## Appendix: How exposure latitude responds when development contrast is finite

**Question.** A periodic EUV trench image is blurred before a positive-tone resist is developed. The pitch is 36 nm, the blur has standard deviation 4 nm, and the trench edge lies a quarter pitch from the trench centre. How does the logarithmic dose slope at the edge respond if one of the following is changed?

- **A.** The development exponent is doubled.
- **B.** The blur grows to 6 nm.
- **C.** The dose is raised until the edge lies at 0.4 of the pitch from the centre.
- **D.** The pitch shrinks to 30 nm, with the edge kept at a quarter pitch.

In A, B and D the dose is readjusted to hold the stated edge position.

### Model and conventions

Let $x$ be the distance from the trench centre, $E$ the incident dose and $I(x)$ the relative image after blur, taken as uniform in depth. The development rate is $r=r_0(EI)^g$, with $r_0$ and the development time $t$ fixed. Define

$$u(x)=-\ln\frac{I(x)}{I(0)},\qquad L(x)=\frac{d\ln E}{dx}.$$

Thus $L$ is the fractional dose increase per unit outward displacement of one edge. For a fixed absolute tolerance on edge position, a larger $L$ means a greater exposure latitude.

In the lumped-parameter model the developer first moves down through the film thickness $D$ at $x=0$, then sideways to the edge:

$$t=\frac{D+J(x)}{r_0[EI(0)]^g},\qquad J(x)=\int_0^x e^{gu(y)}\,dy .$$

At fixed $t$, $g\ln E=\ln(D+J)+\text{const}$. When lateral time dominates, $J\gg D$, and

$$L=\frac{e^{gu(x)}}{g\,J(x)}.$$

Keeping $D$ would multiply this slope by $1/(1+D/J)$.

### The finite-contrast correction

Let $u$ be smooth and increasing on $(0,x]$, with $u'(x)>0$. Differentiation gives

$$\frac{d}{dx}\left[e^{gu}\left(\frac{1}{gu'}+\frac{u''}{g^2u'^3}\right)\right]
=e^{gu}\left[1+\frac{1}{g^2}\left(\frac{u''}{u'^3}\right)'\right].$$

Integrate from a fixed point $x_1$ to $x$, where $0<x_1<x$. The part of $J$ below $x_1$ is at most $x_1e^{gu(x_1)}$, which is exponentially smaller than $e^{gu(x)}$ as $g\to\infty$. The last term on the right contributes $O(e^{gu(x)}/g^3)$. Hence

$$J=\frac{e^{gu}}{gu'}\left[1+\frac{u''}{gu'^2}+O(g^{-2})\right],$$

and therefore

$$\boxed{L=u'-\frac{u''}{gu'}+O(g^{-2})}.$$

The threshold result $L=u'$ follows as $g\to\infty$.

The sign of the correction has a direct meaning. Since $\int_0^x u'e^{gu}\,dy=(e^{gu(x)}-1)/g$,

$$\frac{1}{J}\int_0^x u'(y)e^{gu(y)}\,dy=L\left(1-e^{-gu(x)}\right).$$

Apart from an exponentially small term, $L$ is the average of $u'$ along the lateral path, weighted by the time spent there. To first order this average equals $u'$ taken a distance $\ell=1/(gu')$ behind the edge. If $u'$ increases outward, the average is below the edge value; if $u'$ decreases outward, it is above.

### The blurred trench

Before blur, let the image be $1+m_0\cos kx$, with $k=2\pi/p$. Convolution with a normalised Gaussian of standard deviation $\sigma$ gives

$$I(x)=1+m\cos kx,\qquad m=m_0e^{-k^2\sigma^2/2}.$$

With $\theta=kx$,

$$u'=\frac{km\sin\theta}{1+m\cos\theta},\qquad
u''=\frac{k^2m(m+\cos\theta)}{(1+m\cos\theta)^2},$$

so the first-order slope is

$$L_1=k\left[\frac{m\sin\theta}{1+m\cos\theta}-\frac{m+\cos\theta}{g\sin\theta\,(1+m\cos\theta)}\right].$$

At a quarter pitch, $\theta=\pi/2$, this becomes

$$L_1=km\left(1-\frac1g\right).$$

The model system has an assumed modulation $m_0=0.9$, an assumed exponent $g=20$ and an assumed film thickness $D=30$ nm. Blur leaves $m=0.705$.

### Prediction by reasoning

**A. Doubling the exponent: $L$ rises slightly.** At a quarter pitch $u''>0$, so the average takes in shallower slopes behind the edge. Doubling $g$ halves the setback $\ell$, and with it the deficit. The deficit was a fraction $1/g$ of $u'$; half of it is recovered. The expected gain is about $1/(2g)$, or 2.5 %.

**B. More blur: $L$ falls in proportion to the modulation.** A lower $m$ reduces $u'=km$ and lengthens the setback, but it also reduces the curvature $u''=k^2m^2$. The fractional deficit $u''/(gu'^2)$ stays at $1/g$. What remains is the loss of modulation,

$$\frac{L_{1,B}}{L_1}=e^{-k^2(\sigma_B^2-\sigma^2)/2},$$

a fall of 26.3 %.

**C. A wider trench: $L$ rises, and the correction changes sign.** The curvature $u''$ vanishes where $\cos kx=-m$, at $x=13.5$ nm. The new edge, at 14.4 nm, lies beyond this point. The average now takes in steeper slopes behind the edge, so finite contrast adds to $L$. The threshold slope itself changes by the factor $\sin\theta/(1+m\cos\theta)=1.37$. The correction changes from −5 % to 2.13 % of the local $u'$. Both changes raise $L$.

**D. A smaller pitch: two effects compete, and $L$ rises.** A larger $k$ steepens the image but strengthens the loss by blur. At fixed $g$, $\sigma$ and $m_0$,

$$\frac{d\ln L_1}{d\ln k}=1-k^2\sigma^2 .$$

The product $k\sigma$ grows from 0.698 to 0.838. It stays below 1, so steepening wins throughout the change. The net factor is $(k_D/k)e^{-(k_D^2-k^2)\sigma^2/2}=1.08$.

### Prediction by calculation

The table compares $L_1$ with the lateral-time integral $L=e^{gu}/(gJ)$, evaluated numerically. Relative changes refer to the initial state in the same model.

| State | $L_1$ (nm⁻¹) | Change in $L_1$ (%) | $L$ from integral (nm⁻¹) | Change in $L$ (%) |
|---|---:|---:|---:|---:|
| Initial | 0.117 | – | 0.116 | – |
| A: exponent 40 | 0.120 | 2.63 | 0.120 | 3.22 |
| B: blur 6 nm | 0.0862 | −26.3 | 0.0850 | −26.8 |
| C: edge at 0.4 pitch | 0.172 | 47.2 | 0.171 | 47.1 |
| D: pitch 30 nm | 0.126 | 7.80 | 0.125 | 7.59 |

The integral confirms all four signs. Across the five states, $L_1$ differs from it by at most 1.4 %. The largest ratio of vertical to lateral time, $D/J$, is 1.2 %, which supports the premise $J\gg D$ for this model.

In state C the integral gives $L/u'=1.014$, above the threshold value of 1; in the initial state it gives 0.9432, below 1. Finite development contrast therefore lowers the dose slope at the initial quarter-pitch edge, where $u$ curves upward, and raises it at the wider edge of state C, where $u$ curves downward.

The change of sign between the initial state and state C is followed here by plotting $L/u'$ from the integral and from the first-order formula against the edge position $x/p$, with the pitch held at 36 nm, the blur at 4 nm, $m_0=0.9$ and $g=20$. Both curves rise from below the threshold value of 1 to above it as the edge moves outward. The first-order curve crosses exactly where $u''=0$, at $x/p=0.375$, while the integral crosses slightly farther out.

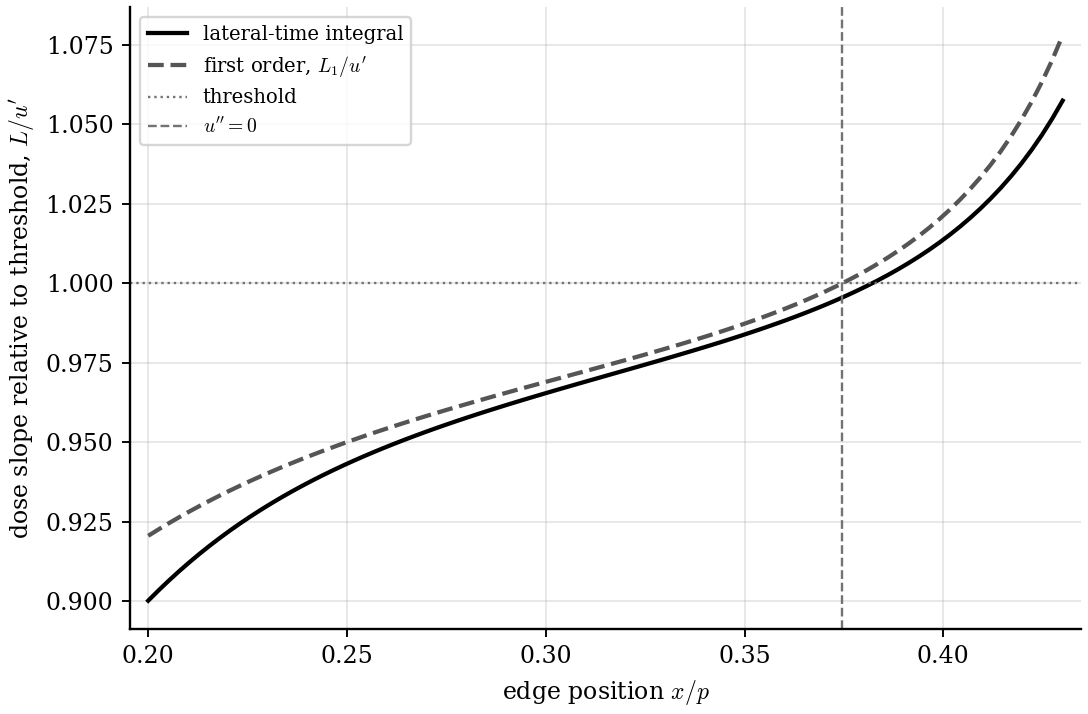

